PROBLEM

The body diode of a vertical GaN transistor is a one-sided abrupt p⁺n junction whose normal lies along the c axis. It is held at 300 K and reverse biased at 80 per cent of breakdown.

Convention: V is the magnitude of the total potential drop across the junction, that is, applied reverse voltage plus built-in voltage. V_B is the value of V at breakdown, so the bias is V = 0.8 V_B. E is the magnitude of the field.

Data
- Donor density of the n drift layer: N = 10¹⁶ cm⁻³, fully ionised.
- Drift layer thickness: d = 20 µm.
- Static relative permittivity of GaN along c at 300 K: 10.4 (compiled value, Ioffe Institute).
- Primary leakage current entering the depletion layer: I₀ = 2 nA.
- Ionisation model: electrons and holes have equal coefficients, α = β = C E^n with C = α₀/E₀^n. The assumed parameters are n = 7, α₀ = 10⁴ cm⁻¹ and E₀ = 3 × 10⁶ V/cm.

Treat the diode as one-dimensional and in steady state. Neglect recombination and thermal generation in the depletion layer, the charge of the moving carriers, and the depletion width on the p⁺ side.

(a) Derive the relation between the multiplication factor M and V/V_B.
(b) Find V_B, and find M and the total current at the stated bias.
(c) Repeat for a p-i-n diode with a fully depleted, uniform-field i layer of thickness L = 10 µm, at the same V/V_B and I₀.

SOLUTION

(a) Multiplication and the Miller exponent

Let x run from the junction (x = 0) to the depletion edge in the n layer (x = W). Under reverse bias electrons drift towards +x and holes towards −x. Let Jn and Jp be the magnitudes of their current densities. Each ionisation event creates one electron and one hole, so

dJn/dx = αJn + βJp = αJ, with J = Jn + Jp.

In steady state J does not depend on x. Integration from 0 to W gives

Jn(W) − Jn(0) = J ∫α dx.

The primary current density is J₀ = Jn(0) + Jp(W). Since Jn(W) = J − Jp(W), the left side equals J − J₀. With M = J/J₀,

1 − 1/M = ∫α dx (integral from 0 to W).

Breakdown, M → ∞, occurs when the integral reaches 1.

For the abrupt junction, Poisson's equation with permittivity ε gives

E(x) = Em(1 − x/W), Em = qNW/ε, V = EmW/2.

Hence Em = (2qNV/ε)^(1/2) and W = εEm/(qN). The ionisation integral is

∫α dx = C Em^n W/(n + 1) = C ε Em^(n+1)/[(n + 1)qN].

At fixed N this is proportional to V^((n+1)/2). It equals 1 at V = V_B, so

1 − 1/M = (V/V_B)^s, s = (n + 1)/2.

(b) The abrupt body diode

Setting the integral to 1 gives the peak field at breakdown:

E_B = E₀ [(n + 1)qN/(α₀εE₀)]^(1/(n+1)).

With ε = 9.21 × 10⁻¹³ F/cm and qN = 0.00160 C/cm³, the bracket is the pure number 0.464. Therefore

E_B = 2.73 × 10⁶ V/cm
W_B = εE_B/(qN) = 0.00157 cm = 15.7 µm
V_B = E_B W_B/2 = 2130 V.

W_B is smaller than d, so the field profile stays triangular up to breakdown, as the derivation requires.

The bias is V = 0.8 × 2130 V = 1710 V. The exponent is s = (7 + 1)/2 = 4, which gives

1 − 1/M = 0.8^4 = 0.410
M = 1/(1 − 0.410) = 1.69
I = M I₀ = 1.69 × 2 nA = 3.39 nA.

Since 1 − 1/M = (I − I₀)/I, impact ionisation supplies 41.0 per cent of the total current.

Check by direct integration: at this bias Em = 2.44 × 10⁶ V/cm and W = 14.0 µm. The integral of α over the depletion layer is then 0.410, in agreement with (V/V_B)^s.

(c) The p-i-n diode

The i layer carries no space charge and its width is fixed, so E = V/L throughout. Then

∫α dx = C(V/L)^n L,

which is proportional to V^n. Setting it to 1 at V_B gives

1 − 1/M = (V/V_B)^s, s = n
V_B = E₀L(α₀L)^(−1/n) = 2160 V.

At V = 0.8 V_B = 1730 V,

1 − 1/M = 0.8^7 = 0.210
M = 1.27
I = M I₀ = 2.53 nA.

For n > 1 the p-i-n exponent n exceeds (n + 1)/2. At equal V/V_B below 1, the p-i-n diode therefore has the smaller multiplication.

M is plotted against V/V_B for both diodes, with n = 7 held fixed; the vertical line marks the stated bias of V = 0.8 V_B. M stays close to 1 at low bias and climbs steeply towards breakdown, with the curve of the abrupt diode rising earlier than that of the p-i-n diode.

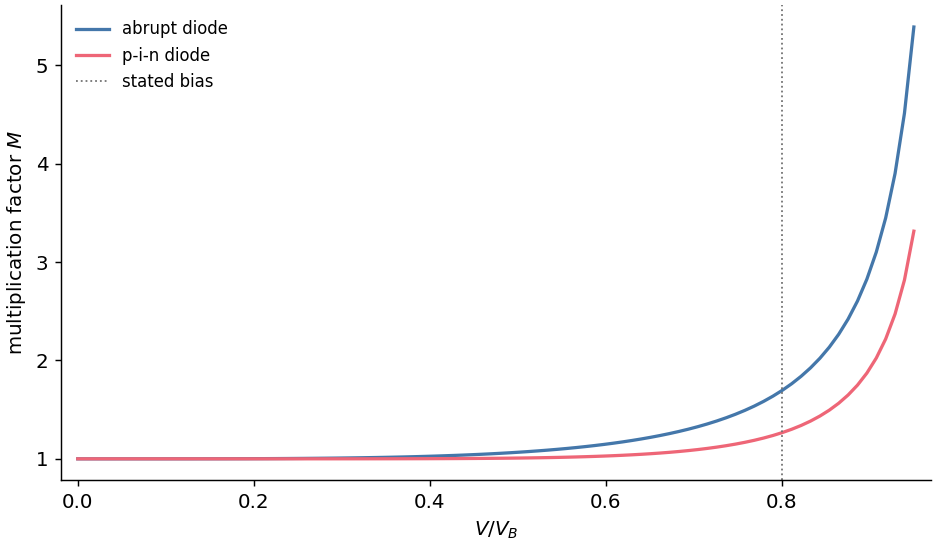

ANSWERS (for the assumed ionisation model)

Abrupt diode: s = 4, V_B = 2130 V, M = 1.69, I = 3.39 nA.
p-i-n diode: s = 7, V_B = 2160 V, M = 1.27, I = 2.53 nA.